BEAM-VOLTAGE SCALING OF ELECTRON-BEAM RESIST DOSE

Statement

A beam of electrons of kinetic energy E = eU, where U is the accelerating voltage, crosses a thin resist film at normal incidence. The dose Q is the magnitude of the incident charge per unit area. The forward-deposited energy density u is the mean energy per unit volume that the beam electrons give to the film on their first passage through it. SI units are used: e is the elementary charge, m the electron mass, κ = e²/(4πε₀), and ln the natural logarithm.

Let the film contain nₑ electrons per unit volume and have the mean excitation energy J, defined in equation (10). Under the premises listed below, the stopping power, which is the mean energy lost by a beam electron per unit path, is

S(E) = (2πκ²nₑ/E) L,  L = ln(bE/J),  b = √(exp(1)/2) = 1.166.  (1)

The dose that produces a prescribed energy density u₀ is

Q(E) = e u₀/S(E) = [e u₀/(2πκ²nₑ)] · E/ln(bE/J).  (2)

For one film at two beam energies E₁ and E₂, with logarithms L₁ and L₂, equal forward-deposited energy density therefore requires

Q₂/Q₁ = (E₂/E₁)(L₁/L₂).  (3)

The local exponent of the dose law is

p = d ln Q/d ln E = 1 − 1/L.  (4)

For L > 1 it lies between 0 and 1: the dose rises with beam energy, but more slowly than in proportion to it.

Premises

1. The beam is unpolarised and is described by nonrelativistic quantum mechanics, with E = mv²/2 ≪ mc². Its speed v satisfies κ/(ħv) ≪ 1, and collisions are treated in the first Born approximation for the Coulomb interaction.

2. The film is a homogeneous collection of randomly oriented molecules, N per unit volume, which scatter independently. Each has Z electrons, so that nₑ = NZ. The nuclei are held fixed, the electrons are initially in their ground state, and their potential energy depends on their positions alone. The beam loses energy by exciting and ionising the molecules.

3. E is large compared with the binding energies of all the molecular electrons. In the dimensionless factor that multiplies πκ²nₑ/E in the stopping power, terms that vanish as the ratio of binding energy to E goes to zero are dropped. A molecular electron that receives a recoil energy large compared with its binding energy is treated as free and initially at rest. Exchange with the beam electron is kept in these collisions and omitted in the others.

4. The film is thin: across its thickness t a beam electron is taken to keep its entrance energy and direction. This requires St ≪ E and sets the path length equal to t.

5. The exposure is laterally uniform, and all the energy that a beam electron loses on its first passage is counted as deposited in the film. Energy brought back by electrons returning from the substrate is not part of u.

6. For fixed processing, the resist reaches its end point, such as the onset of insolubility in a negative resist, when u reaches a value u₀ that is independent of beam energy and beam current.

Equation (1) rests on premises 1 to 3. Equations (2) to (4) add premises 4 and 5. Premise 6 identifies the dose of equation (2) with the dose needed to expose the resist.

Derivation

Step 1. Cross section for one excitation

Let a collision take the molecule from its ground state |0⟩ to a state |n⟩ with excitation energy Wₙ. Sums over n include integration over the ionisation continuum. The wave vector of the beam electron changes from k to k′, whose magnitudes obey

ħ²k²/(2m) = E,  ħ²k′²/(2m) = E − Wₙ.

The momentum given to the molecule is ħq, with the vector q = k − k′.

A beam electron at r interacts with the molecular electrons at rⱼ through the potential κ Σⱼ 1/|r − rⱼ|. Its interaction with the nuclei does not contain the rⱼ, so that part has no matrix element between the orthogonal states |0⟩ and |n⟩. The Fourier transform of the Coulomb potential follows by inserting a factor exp(−μr) and integrating over directions:

∫ exp(iq·r) exp(−μr) d³r/r = (4π/q) ∫ exp(−μr) sin(qr) dr = 4π/(q² + μ²),

where the radial integral runs from 0 to ∞. Letting μ → 0 and shifting the origin to each rⱼ in turn gives the matrix element between plane waves of unit amplitude,

Mₙ = (4πκ/q²) Fₙ,  Fₙ = ⟨n|A|0⟩,  A = Σⱼ exp(iq·rⱼ).

From here on |Fₙ|² denotes the average over molecular orientations, which depends on the magnitude of q and not on its direction. The first Born formula for scattering into the solid angle dΩ is

dσₙ/dΩ = (k′/k) [m/(2πħ²)]² |Mₙ|² = (k′/k) [4m²κ²/(ħ⁴q⁴)] |Fₙ|².  (5)

If θ is the scattering angle, q² = k² + k′² − 2kk′ cos θ. At fixed Wₙ this gives d(q²) = 2kk′ sin θ dθ, so that dΩ = 2π sin θ dθ = π d(q²)/(kk′). Define the recoil energy

T = ħ²q²/(2m),

which is the energy that a free electron at rest would acquire from the momentum ħq. Then d(q²)/q⁴ = [ħ²/(2m)] dT/T², and with k² = 2mE/ħ² equation (5) becomes

dσₙ = (πκ²/E) |Fₙ|² dT/T².  (6)

The stopping power weights each collision with its energy loss. In terms of the generalised oscillator strength fₙ(T) = Wₙ|Fₙ|²/T it is

S = N Σₙ ∫ Wₙ dσₙ = (πκ²nₑ/E) B,  B = (1/Z) Σₙ ∫ fₙ(T) dT/T.  (7)

The factor 1/E is now explicit. The dimensionless number B is evaluated in steps 2 to 6, with exchange added in step 5.

Step 2. The sum rule

Let H be the electronic Hamiltonian of the molecule. Its potential energy commutes with A by premise 2. For the kinetic energy of electron j, with momentum operator pⱼ, the identity pⱼ exp(iq·rⱼ) = exp(iq·rⱼ)(pⱼ + ħq) gives

[H, A] = Σⱼ exp(iq·rⱼ) (T + ħq·pⱼ/m).

In the commutator of this expression with A†, terms belonging to different electrons commute. Each electron contributes

(T + ħq·pⱼ/m) − (T + ħq·(pⱼ − ħq)/m) = ħ²q²/m = 2T,

so that [A†, [H, A]] = 2ZT.

Now take the ground-state expectation value of the double commutator and insert a complete set of eigenstates of H:

Σₙ Wₙ (|⟨n|A|0⟩|² + |⟨n|A†|0⟩|²) = 2ZT.

The operator A† is A with q reversed, so the two terms are equal after the average over orientations. Dividing by 2T gives the Bethe sum rule,

Σₙ fₙ(T) = Z for every T.  (8)

Step 3. The mean excitation energy

For small q, expand A = Z + iqX + …, where X is the sum of the electron coordinates along q. The constant has no matrix element between |0⟩ and |n⟩. Hence |Fₙ|² tends to q²|⟨n|X|0⟩|², and fₙ tends to the dipole oscillator strength

fₙ(0) = (2mWₙ/ħ²) |⟨n|X|0⟩|²,  (9)

again averaged over orientations. By equation (8) the non-negative weights fₙ(0)/Z add up to 1. The mean excitation energy is defined as the geometric mean of the excitation energies with these weights:

ln J = (1/Z) Σₙ fₙ(0) ln Wₙ.  (10)

Because the weights add up to 1, any energy unit may be used in equation (10), provided it is the same on both sides. The definition contains molecular quantities alone, so J is independent of E.

Step 4. Soft collisions

Choose a recoil energy T₁ that is large compared with the binding energies and small compared with E, as premise 3 allows. Call collisions with T < T₁ soft and the rest hard, and write B = Bₛ + Bₕ for their contributions.

For a given Wₙ, the smallest momentum transfer occurs at θ = 0, where the magnitude of q is the difference of the magnitudes of k and k′. The smallest recoil energy is therefore

Tₘᵢₙ = (√E − √(E − Wₙ))² → Wₙ²/(4E) for Wₙ ≪ E.  (11)

The largest, (√E + √(E − Wₙ))², is at least E and so does not restrict the soft collisions.

Choose a second energy T₀, small enough for fₙ(T) to be replaced by fₙ(0) below it. At fixed T₀ and Wₙ, equation (11) puts Tₘᵢₙ below T₀ once E is large enough. The range from Tₘᵢₙ to T₀ then contributes

(1/Z) Σₙ fₙ(0) ln(4ET₀/Wₙ²) = ln(4ET₀/J²),

where equations (8) and (10) have been used.

At a recoil energy between T₀ and T₁, a state can be excited if Tₘᵢₙ ≤ T, which by equation (11) means Wₙ ≤ 2√(ET) − T. This bound grows without limit with E, so in the limit of premise 3 the sum over states is complete. The sum may then be done before the integral, and equation (8) gives the contribution ln(T₁/T₀). Adding the two ranges removes T₀:

Bₛ = ln(4ET₁/J²).  (12)

Step 5. Hard collisions

In a hard collision the struck electron is free and initially at rest. It takes up the whole momentum ħq, so the energy loss is W = T, and |Fₙ|² summed over its final states is 1. If the two electrons were distinguishable, equation (6) would give, per target electron,

dσ/dW = (πκ²/E)/W².

The direct Born amplitude is thus proportional to a = 1/W.

In the centre-of-mass frame, a deflection through the angle χ transfers the energy W = E sin²(χ/2). Interchanging the two outgoing electrons replaces χ by π − χ, and hence W by E − W. The exchange amplitude is therefore proportional to a′ = 1/(E − W), with the same constant of proportionality.

The two-electron state must be antisymmetric. A spin singlet has a symmetric spatial part and the amplitude a + a′; a triplet has an antisymmetric spatial part and the amplitude a − a′. For an unpolarised beam their weights are 1/4 and 3/4, and

(1/4)(a + a′)² + (3/4)(a − a′)² = a² + a′² − aa′.

The cross section per target electron becomes

dσ/dW = (πκ²/E) [1/W² + 1/(E − W)² − 1/(W(E − W))].  (13)

By convention the faster outgoing electron is called the beam electron. Then W ≤ E/2, and each final state is counted once. For W ≪ E the bracket differs from 1/W² by a relative amount of order W/E, so equation (13) joins the exchange-free cross section at T₁ in the limit of premise 3.

Multiply equation (13) by nₑW, divide by πκ²nₑ/E as in equation (7), and put x = W/E. Then Bₕ is the integral, from x₁ = T₁/E to 1/2, of

g(x) = 1/x + x/(1 − x)² − 1/(1 − x).

Since x/(1 − x)² = 1/(1 − x)² − 1/(1 − x), an antiderivative of g is

G(x) = ln x + 1/(1 − x) + 2 ln(1 − x).  (14)

At the upper limit G(1/2) = 2 − 3 ln 2. At the lower limit G(x₁) = ln x₁ + 1, apart from terms that vanish with x₁. Therefore

Bₕ = ln(E/T₁) + 1 − ln 8.  (15)

Step 6. The stopping power

In the sum of equations (12) and (15) the dividing energy T₁ cancels:

B = ln(4ET₁/J²) + ln(E/(8T₁)) + 1 = ln(E²/(2J²)) + 1 = 2 ln(bE/J),

with b² = exp(1)/2. Inserting B = 2L in equation (7) proves equation (1).

Step 7. From stopping power to dose

By premise 4 a beam electron travels the distance t at energy E. Its expected number of collisions with cross section dσₙ is Nt dσₙ, so its mean energy loss in the film is St.

An area α of the film receives Qα/e electrons. By premise 5 they deposit the energy (Qα/e)St in the volume αt. Dividing energy by volume gives

u = QS(E)/e,  (16)

from which both area and thickness have cancelled. Setting u = u₀ and solving for Q proves equation (2). In the quotient of two doses for the same film, u₀ and nₑ cancel as well, which proves equation (3). The one property of the film left in that ratio is J.

Step 8. The exponent and the influence of J

Equation (2) gives ln Q = ln E − ln L + constant, and dL/d ln E = 1. Differentiating with respect to ln E proves equation (4). The condition L > 1 is the same as E > 2bJ, because exp(1)/b = 2b, and it is met when E ≫ J.

Since L increases with E, so does p, and the dose law is not a single power of E. For E₂ > E₁, the power law that passes through both end points has the exponent

P = ln(Q₂/Q₁)/ln(E₂/E₁) = 1 − ln(L₂/L₁)/ln(E₂/E₁).  (17)

This is the average of p over ln E, so it lies between p(E₁) and p(E₂).

Each logarithm obeys ∂L/∂ ln J = −1. Equation (3) then gives

∂ ln(Q₂/Q₁)/∂ ln J = 1/L₂ − 1/L₁.  (18)

For E₂ > E₁ and L₁ > 0 this is negative: a larger mean excitation energy lowers the dose ratio.

Step 9. The law when fast secondary electrons escape

Premise 5 equates energy lost with energy deposited. As an alternative, suppose that a collision with W above a fixed energy Δ produces a secondary electron that carries all of W out of the film, while smaller losses stay in it. Take T₁ ≪ Δ ≤ E/2 and write δ = Δ/E.

The soft collisions are unchanged, and the hard integral now ends at δ. The number B is replaced by Λ = Bₛ + G(δ) − ln x₁ − 1. Equations (12) and (14) give the restricted stopping power and the corresponding dose,

Sᵣ = (πκ²nₑ/E) Λ,  Qᵣ = e u₀/Sᵣ,

Λ = ln(4EΔ/J²) + δ/(1 − δ) + 2 ln(1 − δ).  (19)

At δ = 1/2 this returns Λ = 2L. For smaller δ, the fraction of the lost energy that stays in the film is Λ/(2L), which is below 1 because g is positive.

Differentiating at fixed Δ, with dδ/d ln E = −δ, gives

d ln Qᵣ/d ln E = 1 − [1 + δ(1 − 2δ)/(1 − δ)²]/Λ.  (20)

The square bracket is at least 1 for δ ≤ 1/2, so for Λ > 0 this exponent is also below 1. A dose that grows more slowly than E thus follows under either rule for counting the deposited energy, while the particular form E/ln(bE/J) belongs to premise 5.

Numerical illustration: a model calixarene film from 10 to 50 keV

Consider a model calixarene film of thickness 30 nm that is taken to obey premises 1 to 6. It has an assumed repeat unit C₇H₆O, an assumed density ρ = 1.2 g/cm³, an assumed mean excitation energy J = 70 eV and an assumed end-point energy density u₀ = 300 eV/nm³. All the results below are those of this model.

With atomic masses of 12 amu for carbon, 1 amu for hydrogen and 16 amu for oxygen, the repeat unit has the mass M = 106 amu and contains z = 56 electrons. The electron density is nₑ = ρz/M = 3.82 × 10²³ cm⁻³, and the coefficient in equation (1) is 2πκ²nₑ = 4970 eV²/nm. Equations (1) to (4) give the following values, with Q₁ the dose at the lowest energy.

E (keV) | L | S (eV/nm) | Q (mC/cm²) | Q/Q₁ | p
10 | 5.12 | 2.54 | 1.89 | 1 | 0.805
20 | 5.81 | 1.44 | 3.33 | 1.76 | 0.828
30 | 6.21 | 1.03 | 4.67 | 2.47 | 0.839
40 | 6.50 | 0.808 | 5.95 | 3.15 | 0.846
50 | 6.72 | 0.669 | 7.19 | 3.80 | 0.851

The Born parameter of premise 1 and the fractional loss of premise 4 are largest at 10 keV, where κ/(ħv) = 0.037 and St/E = 0.0076. The parameter τ = E/(mc²) is largest at 50 keV, where it is 0.098. The relativistic relation v²/c² = 1 − 1/(1 + τ)² gives mv²/(2E) = (1 + τ/2)/(1 + τ)². This quotient, which premise 1 replaces by 1 throughout the table, is 0.971 at the lowest energy and 0.870 at the highest.

A beam electron leaves on average 76.3 eV in the film at 10 keV and 20.1 eV at 50 keV. Reaching the same u₀ accordingly takes 118 and 448 electrons per nm².

With the alternative of step 9 and an assumed cutoff Δ = 2 keV, the film retains the fractions 0.929 and 0.838 of the lost energy at these two beam energies. The ratio of the two doses is then 4.22, which lies between the value in the table and the ratio of the energies.

Both dose curves fall increasingly below the line of proportionality as the beam energy rises, and the escape of fast secondary electrons closes only part of the gap. The curves follow equation (3) and, with Δ = 2 keV, equation (19), both for J = 70 eV. Each dose is divided by its own value at 10 keV.

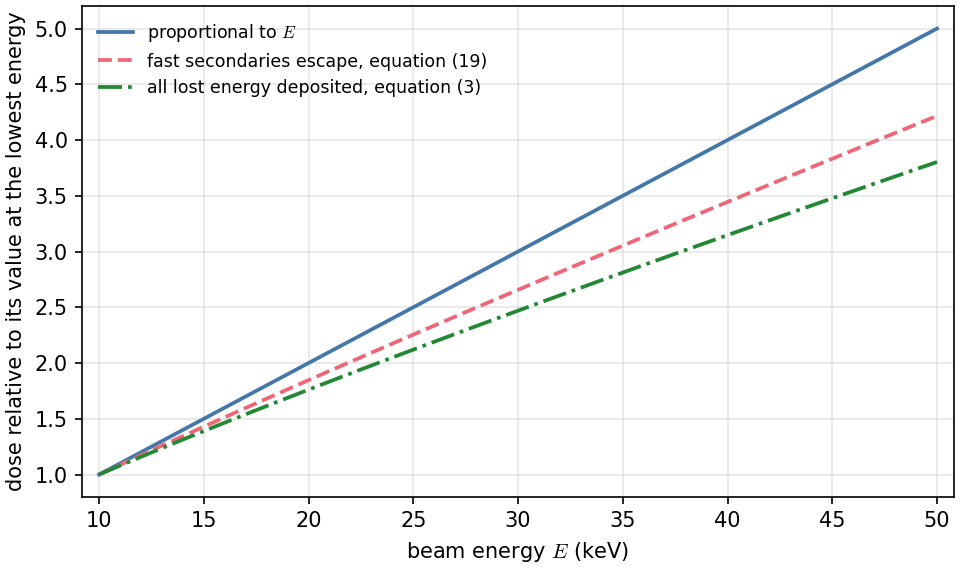

Under premise 5, raising the beam energy by the factor 5.0 raises the dose by the factor 3.80, which is 24 percent less than proportionality would require. The derivative in equation (18) is −0.047, and doubling J would lower the factor to 3.67. By equation (17), the dose of the model film grows between 10 and 50 keV with the mean exponent P = 0.830.